BORON TRICHLORIDE SUPPLY BOUND FOR METAL-OXIDE ETCHING
Problems with full solutions

Conventions and premises for all problems

M is a metal of valence z, and its oxide is written per metal atom as MO_(z/2). The film is flat and stoichiometric, with n_M metal atoms per volume. R ≥ 0 is the speed at which its surface recedes. J is the number of BCl3 molecules that strike the film per area and time; a molecule that strikes twice is counted twice.

Unless a problem changes a premise:
(i) all metal leaves as MCl_z;
(ii) all oxygen leaves as BOCl;
(iii) BCl3 molecules are the sole source of B and Cl at the film;
(iv) the amounts of B and Cl held on the surface are steady, so no stored reactant is used up.

PROBLEM 1. The net reaction (3 points)

Find the coefficients α and β in

MO_(z/2) + α BCl3 → MCl_z + β BOCl.

Write the reaction for z = 3 with whole-number coefficients.

Solution

Each element gives one balance:

O: z/2 = β
B: α = β
Cl: 3α = z + β

The oxygen balance gives β = z/2. The chlorine balance then gives α = (z + z/2)/3 = z/2. The boron balance α = β is satisfied by these values, so the three equations for two unknowns are consistent. Hence

MO_(z/2) + (z/2) BCl3 → MCl_z + (z/2) BOCl.   (1)

One metal atom costs z/2 molecules of BCl3. Of the 3z/2 chlorine atoms they carry, z leave with the metal and z/2 leave in BOCl.

For z = 3, doubling (1) gives

M2O3 + 3 BCl3 → 2 MCl3 + 3 BOCl.

PROBLEM 2. From molecular flux to etch rate (5 points)

(a) Let s be the number of BCl3 molecules consumed by reaction (1) divided by the number of impacts. Find R, and from it an upper bound on R.
(b) Find the smallest dose of BCl3, in impacts per area, that removes a film of thickness d.
(c) The flux decays as J(t) = J0 exp(−t/τ) from t = 0 onward. Premise (iv) is replaced by the condition that the surface holds no B or Cl at t = 0. What thickness can be removed at most after t = 0?

Solution

(a) In a time dt the surface recedes by R dt, which releases n_M R dt metal atoms per area. By (1) this takes (z/2) n_M R dt molecules of BCl3 per area. The number consumed is sJ dt. Equating the two gives

R = 2sJ/(z n_M).   (2)

A molecule can be consumed once at most, and it must strike the film to be consumed. Therefore 0 ≤ s ≤ 1, and

R ≤ 2J/(z n_M).   (3)

Equality requires s = 1, which means that every impact leads to reaction.

(b) A film of thickness d holds n_M d metal atoms per area. It therefore consumes (z/2) n_M d molecules per area, and the number of impacts cannot be smaller:

Φ_min = z n_M d/2.   (4)

(c) The dose after t = 0 is the integral of J0 exp(−t/τ) from 0 to ∞, which is J0 τ. With no reactant stored at the start, (4) limits the removed thickness to

d_max = 2 J0 τ/(z n_M).

A film thicker than d_max at t = 0 is not cleared by the decaying flux.

PROBLEM 3. Dependence on the boron product (5 points)

Replace premise (ii) as follows: a fraction f of the oxygen leaves as BOCl and the fraction 1 − f leaves as B2O3, with 0 ≤ f ≤ 1. Find the number ν of BCl3 molecules needed per metal atom, and the new supply bound.

Solution

One metal atom brings z/2 oxygen atoms. The number of BOCl molecules is f z/2. Each B2O3 takes three oxygen atoms, so the number of B2O3 units is (1 − f) z/6.

The boron balance gives

ν = f z/2 + 2(1 − f) z/6 = z(2 + f)/6.

The chlorine balance gives 3ν = z + f z/2, which is again ν = z(2 + f)/6. The two balances agree for every f.

Replacing z/2 by ν in the argument of Problem 2(a) yields

R ≤ J/(ν n_M) = 6J/[(2 + f) z n_M].   (5)

Values of the bound in units of J/(z n_M):

f = 1 (BOCl alone): 2
f = 1/2: 12/5
f = 0 (B2O3 alone): 3

For f = 1 the bound (3) is recovered. For f = 0 all chlorine leaves with the metal, and the bound is larger by the factor 3/2. The factor 2 in (3) thus rests on premise (ii), which holds again from here on.

PROBLEM 4. Additional carriers of chlorine (4 points)

Replace premise (iii) as follows: particles of any kind bring boron atoms at the flux Γ_B and chlorine atoms at the flux Γ_Cl, counted as atoms per area and time.

(a) Find the supply bound.
(b) Evaluate it for BCl3 alone.
(c) Evaluate it for a BCl3 flux J together with a flux J_X of free chlorine atoms.

Solution

(a) By (1), each metal atom takes z/2 boron atoms and 3z/2 chlorine atoms. Neither element can be used faster than it arrives:

(z/2) n_M R ≤ Γ_B and (3z/2) n_M R ≤ Γ_Cl.

Both conditions must hold, so

R ≤ min[ 2Γ_B/(z n_M), 2Γ_Cl/(3z n_M) ].   (6)

(b) For BCl3 alone, Γ_B = J and Γ_Cl = 3J. Both entries of (6) equal 2J/(z n_M). The molecule supplies the two elements in the ratio in which reaction (1) uses them.

(c) Now Γ_B = J and Γ_Cl = 3J + J_X. The chlorine entry rises to 2(3J + J_X)/(3z n_M), while the boron entry stays at 2J/(z n_M). The minimum is the boron entry, so the bound remains 2J/(z n_M). Under premises (i) and (ii), added chlorine atoms do not raise it, because each oxygen atom still needs one boron atom.

Premise (iii) holds again from here on.

PROBLEM 5. The incident flux from pressure and temperature (5 points)

The molecules moving toward the film have the velocity distribution of an ideal gas at rest in equilibrium, with BCl3 partial pressure p and temperature T. The molecular mass is m. Derive J and express the bound (3) through p and T. How does the bound change with T at fixed p?

Solution

Let v be the velocity component toward the film and n_g = p/(k_B T) the number density of the equilibrium gas. The normalised Maxwell distribution of this component is

g(v) = √[m/(2π k_B T)] exp[−m v²/(2 k_B T)].

Molecules with v > 0 reach the surface, and those with component v contribute n_g v g(v) dv to the flux. The integral of v exp[−m v²/(2 k_B T)] from 0 to ∞ is k_B T/m. Therefore

J = n_g √[m/(2π k_B T)] · k_B T/m = n_g √[k_B T/(2π m)].

Inserting n_g = p/(k_B T) gives

J = p/√(2π m k_B T),   (7)

and the bound (3) becomes

R ≤ 2p/[z n_M √(2π m k_B T)].   (8)

At fixed p the bound falls as T^(−1/2). Here T belongs to the incoming gas. The wafer temperature does not appear in (8); at given J and n_M, any effect it has on the rate enters (2) through s.

PROBLEM 6. The bound set by the gas feed (6 points)

A chamber in steady operation receives Q molecules of BCl3 per time, and no other feed contains B or Cl. The film covers an area A. Reaction products are not converted back into BCl3.

(a) Find an upper bound on the area-averaged etch rate ⟨R⟩.
(b) J and s are uniform over the film. What is the largest s compatible with the feed?
(c) On a round wafer of radius ρ the rate is R(r) = R0 (1 − g r²/ρ²) with 0 ≤ g ≤ 1. Find the bound on the centre rate R0.

Solution

(a) The film consumes (z/2) n_M ⟨R⟩ A molecules per time. In steady operation, with no BCl3 formed from products, this cannot exceed the feed:

⟨R⟩ ≤ 2Q/(z n_M A).   (9)

(b) The film consumes sJA molecules per time, so sJA ≤ Q. Together with s ≤ 1,

s ≤ min[1, Q/(JA)].   (10)

If JA > Q, the impacts outnumber the molecules fed in, and (9) is lower than (3).

(c) The area average is

⟨R⟩ = [1/(πρ²)] ∫ R0 (1 − g r²/ρ²) 2πr dr, from r = 0 to ρ,
⟨R⟩ = R0 (1 − g/2).

With A = πρ², (9) gives

R0 ≤ 2Q/[z n_M πρ² (1 − g/2)].

For g > 0 the bound on the centre rate is higher than the bound on the average, since the outer parts of the wafer consume less.

PROBLEM 7. Metal density of La2O3 (4 points)

Take the film as A-type La2O3 with the density of the bulk crystal. The compiled lattice constants are a = 3.934 Å (Santana 2016, 300 K) and c = 6.13 Å (Rustad 2011, room temperature presumed). The cell is assumed to be hexagonal and to hold one formula unit, hence 2 La atoms. Find n_La.

Solution

The hexagonal cell is spanned by the vectors (a, 0, 0), (−a/2, √3 a/2, 0) and (0, 0, c). Their determinant is the cell volume:

V = (√3/2) a² c = 82.2 Å³.

With two La atoms per cell,

n_La = 2/V = 2.43 × 10²² cm⁻³.

Etch rates and thicknesses below refer to film of this density.

PROBLEM 8. La2O3 on a heated wafer in BCl3 (10 points)

A La2O3 film (z = 3) covers one face of a wafer of radius 150 mm, held at 600 K. The incoming BCl3 has partial pressure 0.5 Pa and temperature 400 K. The atomic masses are 10.81 amu for B and 35.45 amu for Cl. The feed is 10¹⁹ molecules per second. All premises (i) to (iv) and those of Problems 5 to 7 apply, with J and s uniform over the wafer.

(a) Find J and the bound on R set by the incident flux.
(b) Find the bound set by the feed. Which bound is lower, and what does it imply for s?
(c) Find the smallest dose and the shortest time for removing 10 nm of film.
(d) An invented rate reading is 0.2 nm/s. Find s and the fraction of the feed consumed.
(e) Repeat the flux bound for gas that arrives at the wafer temperature with the same partial pressure.

Solution

(a) The molecular mass is m = m_B + 3 m_Cl = 117.16 amu. Equation (7) gives

J = 6.09 × 10¹⁷ cm⁻² s⁻¹.

For z = 3, (3) reads R ≤ 2J/(3 n_La), so

R ≤ 167 nm/s.

A count by cells confirms the factor. One cell holds one La2O3 unit and consumes three BCl3 molecules, so the volume removed per area and time is at most JV/3. Since n_La = 2/V, this equals 2J/(3 n_La).

(b) The wafer area is A = πρ² = 707 cm². Equation (9) gives

R ≤ 3.87 nm/s.

This is lower than the flux bound, so the feed sets the tighter limit. By (10),

s ≤ Q/(JA) = 0.0232.

At this pressure and feed, a larger reaction probability would consume more BCl3 than enters the chamber.

The plot below shows both bounds against the BCl3 partial pressure, with the gas temperature held at 400 K, the feed at 10¹⁹ molecules per second and the wafer radius at 150 mm. The flux bound rises in proportion to p and meets the constant feed bound at 0.0116 Pa, where JA = Q. Below this pressure the incident flux sets the lower bound; above it, as at the given 0.5 Pa, the feed does.

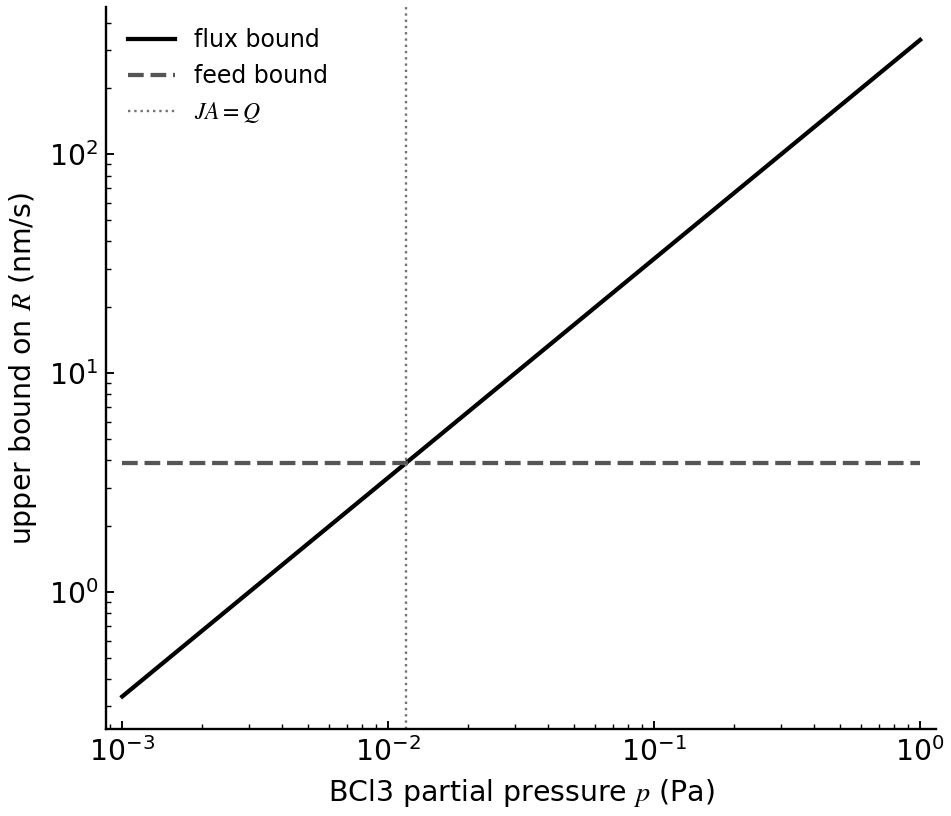

(c) The shortest time follows from the lower of the two rate bounds:

t_min = d/R_feed = 2.58 s,

where R_feed is the right-hand side of (9). At the given J, the smallest dose is the number of impacts per area in this time:

J t_min = 3 n_La d/(2 s_max) = 1.57 × 10¹⁸ cm⁻²,

where s_max = Q/(JA) is the limit on s from (b).

(d) Solving (2) for s gives

s = 3 n_La R/(2J) = 0.00120.

The consumed fraction of the feed is the rate divided by the feed bound:

R/R_feed = 0.0516.

The reading satisfies both bounds.

(e) By (8), the flux bound is multiplied by √(400/600) = 0.816 and becomes

R ≤ 136 nm/s.

The feed bound contains Q, A and n_La but not the gas temperature, so it keeps its value. It remains the lower of the two.

Result for La2O3 under the stated premises: R ≤ 2J/(3 n_La), with the additional limit ⟨R⟩ ≤ 2Q/(3 n_La A) when the chamber feed is fixed.